When phonons cross a device without scattering, the energy released in a hotspot travels in straight lines. Take a uniformly heated square, 20 nm wide, and keep only the phonons moving at 22.5° to the $x$ axis. Let $f$ be their scaled energy density and $L = 100$ nm the side of the domain. Then $fL$ at any point is simply the length of hotspot lying upstream on the ray through it. A common way to compute $f$ is the upwind scheme, in which each mesh cell takes its energy from the neighbours on its left and below. We shall follow one parcel of energy through such a mesh.

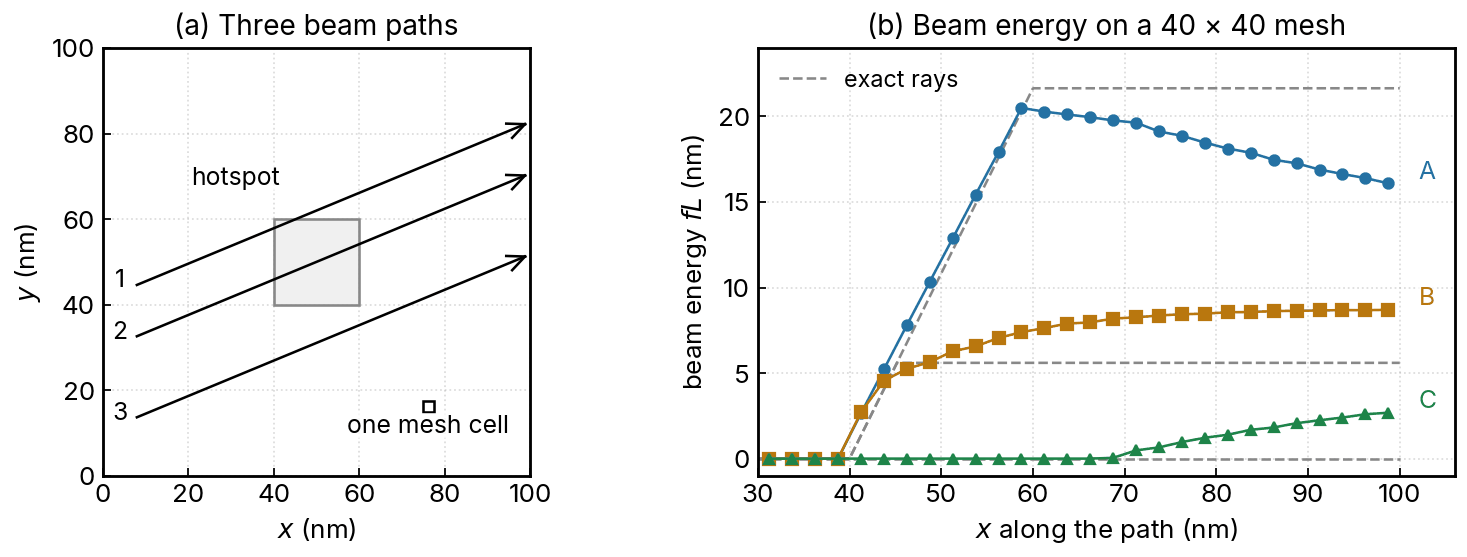

The dashed lines in (b) give the exact result for the three paths in (a). Match each path to its curve by the length it spends inside the square. Beyond the hotspot every dashed line is flat, because nothing there adds or removes energy. The computed points are not flat. The decline of A, taken alone, could pass for absorption, but absorption cannot make B climb or give C any energy at all. Energy must be moving sideways, between paths.

To see how, write the scheme for a cell outside the source, in column $i$ and row $j$:

$$f_{i,j} = p\,f_{i-1,j} + (1-p)\,f_{i,j-1}, \qquad p=\frac{\cos 22.5^\circ}{\cos 22.5^\circ+\sin 22.5^\circ}=0.707 .$$

No random numbers are drawn, yet this is the equation of a random walk. A parcel in any cell moves one cell right with probability $p$ or one cell up with probability $1-p$. The mesh offers no move at 22.5°; only the average over many moves has that direction.

Now release a parcel from the lower right cell of the hotspot, centred at (58.75, 41.25) nm. The cells are 2.5 nm wide. Could the parcel reach the tip of arrow 3, at (98.75, 51.25) nm? It would need 16 moves right and 4 up, in any order. The probability is

$$\binom{20}{4}(0.7071)^{16}(0.2929)^{4}\approx 0.14 .$$

In 20 moves the mean number of upward ones is $20\times0.293=5.9$, with a standard deviation of $\sqrt{20\times0.707\times0.293}=2.0$. Four is an unremarkable outcome. About one parcel in seven from this cell therefore passes through a point that no straight ray from the hotspot reaches at this angle.

The walk also predicts where path 3 should first receive energy. A parcel can move right or up, but never down, so the lowest route out of the hotspot runs horizontally along its bottom row. In (a), find the $x$ at which path 3 climbs to the level of the hotspot's lower edge. Carry that $x$ over to (b): to within about a cell, it is where the green triangles leave zero. Before that point path 3 is dark however close it passes to the corner, since every parcel is still above it.

This sideways spreading is called *false diffusion*. It resembles the work of scattering, but its strength is set by the cell width $h$ instead of a mean free path. Halve $h$, and a parcel needs twice as many moves to cover the same distance. The scatter in the number of upward moves grows by $\sqrt2$, while each move counts for half as much. The beam's blur thus shrinks only by a factor $\sqrt2$: to make it ten times narrower, the cells must be a hundred times smaller.